Dear colleague,

Suppose that you replace $^{14}\mathrm N$ by $^{15}\mathrm N$ in a predissociating $\mathrm N_2^+$ ion, or that the repulsive curve is higher, steeper or more strongly coupled than we supposed. Does a given line broaden or narrow, and by how much? I answer for a model of the C state, first by reasoning from the semiclassical widths and then by computing the overlap integral.

**The model**

Take a non-rotating ion of reduced mass $\mu$, with bond displacement $x$ running over the whole line, and two mass-independent diabatic curves

$$U_1=\tfrac12Kx^2,\qquad U_2=E_c-F_2(x-x_c).$$

They cross at energy $E_c$ on the outer wall of the well, $x_c>0$. The forces $F_j=-U_j'(x_c)$ have opposite signs, $F_1<0<F_2$, and $\Delta F=F_2-F_1$. Level $n$ has energy $E=\hbar\omega(n+\tfrac12)$ with $\omega=\sqrt{K/\mu}$. I write $\varepsilon=E-E_c$ and $v=\sqrt{2|\varepsilon|/\mu}$, and take $E$ below the second crossing, which lies on the inner wall.

A constant $V$ couples the curves. By width I mean the full width to second order in $V$, given by the golden rule:

$$\Gamma=2\pi V^2\left|\int\chi_n\chi_E\,dx\right|^2.\tag{1}$$

The bound state $\chi_n$ has unit norm, and the continuum state $\chi_E$ is normalised to $\delta(E-E')$. Orders in $\hbar$ refer to the limit $\hbar\to0$ at fixed curves and mass, with $V\propto\hbar$.

**Three regimes**

Let $b$ be the outer turning point on $U_1$ and $a$ the turning point on $U_2$.

*Above the crossing*, at fixed $\varepsilon>0$, we have $a<x_c<b$. With local momenta $p_j=\mu v_j$, the WKB functions are

$$\chi_n=\sqrt{\frac{2\omega}{\pi v_1}}\sin\left(\int_x^b\frac{p_1\,dx'}{\hbar}+\frac\pi4\right),\qquad \chi_E=\sqrt{\frac{2}{\pi\hbar v_2}}\sin\left(\int_a^x\frac{p_2\,dx'}{\hbar}+\frac\pi4\right).$$

The sum of their phases is stationary at $x_c$, with second derivative $\Delta F/\hbar v$. Stationary phase gives

$$\Gamma\simeq\frac{4\omega V^2}{v\,\Delta F}\sin^2\varphi=O(\hbar^2),\qquad \varphi=\frac A\hbar+\frac\pi4,\tag{2}$$

where $A=\int_a^b\sqrt{2\mu\,[E-\max(U_1,U_2)]}\,dx$.

*Near the crossing*, linearise both curves. With the origin at $x_c$, their energy-normalised momentum-space solutions are $(2\pi\hbar|F_j|)^{-1/2}\exp[i(\varepsilon p-p^3/6\mu)/\hbar F_j]$. The bound state carries an extra factor $\sqrt{\hbar\omega}$, as the WKB amplitudes show. The overlap is an Airy integral, so

$$\Gamma\simeq\frac{2\pi\hbar\omega V^2F_*}{\Delta F\,\varepsilon_0^2}\,\mathrm{Ai}^2(-z),\qquad z=\frac{\varepsilon}{\varepsilon_0},\tag{3}$$

with $F_*=|F_1|F_2/\Delta F$ and $\varepsilon_0=(\hbar^2F_*^2/2\mu)^{1/3}$. Within this window, $\varepsilon=O(\hbar^{2/3})$, the width is $O(\hbar^{5/3})$.

*Below the crossing*, at fixed $\varepsilon<0$, the opposite slopes give $b<x_c<a$. Each WKB sine becomes half a decaying exponential, and their product peaks at $x_c$. Laplace's method gives

$$\Gamma\simeq\frac{\omega V^2}{v\,\Delta F}\,e^{-2S/\hbar},\qquad S=\int_b^a\sqrt{2\mu\,[\min(U_1,U_2)-E]}\,dx.\tag{4}$$

Here $S$ is the Agmon distance from the well to the continuum through the crossing.

In both actions the repulsive curve contributes $W=\mu^2v^3/3F_2$. Adding the harmonic part,

$$A=W+\frac E\omega(\theta-\sin\theta\cos\theta),\qquad S=W+\frac E\omega(\sinh\theta\cosh\theta-\theta),$$

where $\sqrt{E_c/E}$ equals $\cos\theta$ above the crossing and $\cosh\theta$ below it. The time $\tau=\theta/\omega+\mu v/F_2$ gives the energy derivatives, $\partial A/\partial E=\tau$ and $\partial S/\partial E=-\tau$.

**The starting point**

I take $\mu$ as half the atomic mass, which is 14.003 amu for $^{14}\mathrm N$ and 15.000 amu for $^{15}\mathrm N$. For the light ion I assume $\hbar\omega$ = 0.25 eV, $E_c$ = 1.1 eV, $F_2$ = 4 eV/Å and $V$ = 2 meV. These four are model parameters, so every width below belongs to the model and not to the real C state.

They give $|F_1|$ = 15.2 eV/Å and $\varepsilon_0$ = 0.144 eV, and put the inner crossing at 2.57 eV. I follow one level in each regime. The last column evaluates (1) by quadrature, with the oscillator eigenfunction and $\chi_E=qF_2^{-1/2}\mathrm{Ai}[q(a-x)]$, where $q=(2\mu F_2/\hbar^2)^{1/3}$.

| Level | Controlling quantity | Semiclassical width (eV) | Width from (1) (eV) |
|---|---|---|---|
| $n=1$, below | $S/\hbar$ = 7.83 | 2.81 × 10⁻¹³ | 2.88 × 10⁻¹³ |
| $n=4$, near | $z$ = 0.174 | 7.98 × 10⁻⁶ | 8.03 × 10⁻⁶ |
| $n=6$, above | $\varphi$ = 5.34 | 5.42 × 10⁻⁶ | 5.42 × 10⁻⁶ |

Three rules follow. Level 1 narrows when $S$ grows. Level 4 narrows when $z$ falls, since it lies below the first maximum of $\mathrm{Ai}^2(-z)$, at $z$ = 1.02. Level 6 has $3\pi/2<\varphi<2\pi$, so it broadens when $\varphi$ falls towards $3\pi/2$.

**Four changes, by reasoning**

For each estimate I shift $S$, $z$ or $\varphi$ in (4), (3) or (2), and hold the prefactor fixed unless I say otherwise.

*Stronger coupling.* The wavefunctions in (1) do not contain $V$. Multiplying $V$ by $1+\eta$, with $\eta$ = 0.1, therefore multiplies every width by 1.21. Ratios of widths are independent of $V$.

*The heavier isotope.* Let $\lambda=\delta\ln\mu$, here 0.0688. At fixed energy the actions grow as $\sqrt\mu$, but at fixed $n$ the level also sinks, by $E\lambda/2$. With $\varepsilon_0\propto\mu^{-1/3}$, the first-order shifts are

$$\delta S=\frac\lambda2(S+E\tau),\qquad \delta z=\lambda\left(\frac z3-\frac{E}{2\varepsilon_0}\right),\qquad \delta A=\frac\lambda2(A-E\tau).$$

Below the crossing the two effects add, and $\delta S/\hbar$ = 0.487: level 1 narrows. Level 4 narrows too, with $\delta z$ = −0.265. Above the crossing the effects compete. The kinetic energy in the integral for $A$ is at most $\varepsilon$, so $A\le2\varepsilon\tau$, and the sinking wins whenever $E<2E_c$. Level 6 meets this condition and has $\delta\varphi$ = −0.564. It broadens in the heavier ion.

*A higher repulsive curve.* Raise $U_2$ by $D$ = 25 meV. The moving limits contribute nothing to first order, because the action integrands vanish at the turning points and are continuous at the crossing. The crossing energy rises by $D|F_1|/\Delta F$. Holding $\varepsilon_0$ fixed,

$$\delta S=\frac{\mu vD}{F_2},\qquad \delta z=-\frac{D|F_1|}{\Delta F\,\varepsilon_0},\qquad \delta A=-\frac{\mu vD}{F_2}.$$

This gives $\delta S/\hbar$ = 0.308, $\delta z$ = −0.137 and $\delta\varphi$ = −0.262. Levels 1 and 4 narrow, and level 6 broadens.

*A steeper repulsive curve.* Multiply $F_2$ by $1+\eta$, with the same $\eta$, keeping the crossing point fixed. Since $W\propto1/F_2$, both actions fall by $W\eta/(1+\eta)$. Then $\delta S/\hbar$ = −0.541 and $\delta\varphi$ = −0.334, so levels 1 and 6 broaden. Near the crossing the shift of $z$ vanishes with $z$ itself, so I also vary the prefactor $P\propto F_*^{-1/3}/\Delta F$ of (3). To first order,

$$\delta\ln P=-\eta\,\frac{|F_1|/3+F_2}{\Delta F},\qquad \delta z=-\frac{2\eta z|F_1|}{3\,\Delta F}.$$

These are −0.0472 and −0.00915, and both narrow level 4.

**The same changes, by calculation**

I now recompute (1) with the changed mass or curve. Each entry is the new width divided by the old.

| Change | Method | $n=1$ | $n=4$ | $n=6$ |
|---|---|---|---|---|
| Heavier isotope | estimate | 0.378 | 0.688 | 1.53 |
| | integral | 0.368 | 0.696 | 1.61 |
| Higher curve | estimate | 0.540 | 0.832 | 1.34 |
| | integral | 0.527 | 0.826 | 1.35 |
| Steeper curve | estimate | 2.95 | 0.943 | 1.40 |
| | integral | 2.89 | 0.945 | 1.37 |

All nine estimates have the direction of the computed change and match the computed ratio to within 8 percent. Because $V$ cancels, an isotope ratio tests the curves independently of the coupling.

Equation (2) also predicts that a shift in the opposite direction can close the decay of level 6. Its phase reaches $2\pi$ when $U_2$ is lowered by $(2\pi-\varphi)\hbar F_2/\mu v$ to first order, which is 89.5 meV. The computed overlap changes sign between lowerings of 80.6 and 98.5 meV, so the width (1) passes through zero in that interval for any $V$. If you find a single narrow line above the crossing, you therefore cannot infer from it that the coupling is weak.

To show how lowering $U_2$ closes the decay of level 6, I plot the estimated ratio of new to old width against the shift $D$, with $\mu$, $\omega$, $F_2$ and $V$ fixed; the points are the integral (1) for level 6 at the two lowerings just quoted and at $D$ = 25 meV. The estimate for level 6 falls to zero at a lowering of 89.5 meV and then rises again. Level 4, near the crossing, broadens steadily as the curve is lowered over the same range.

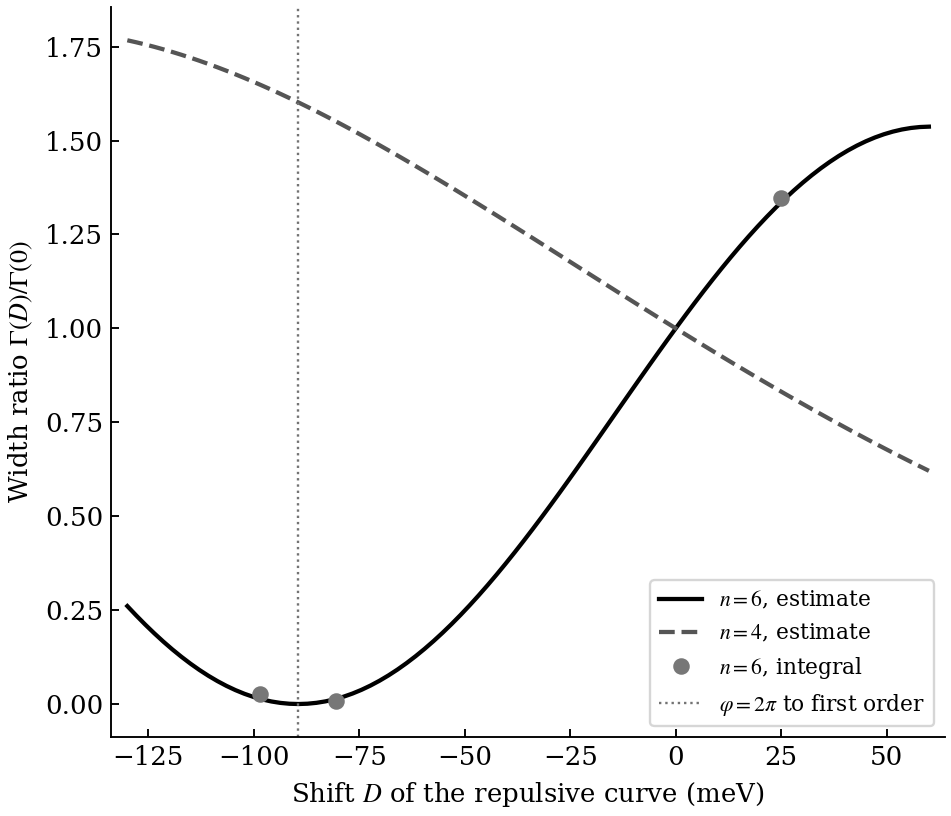

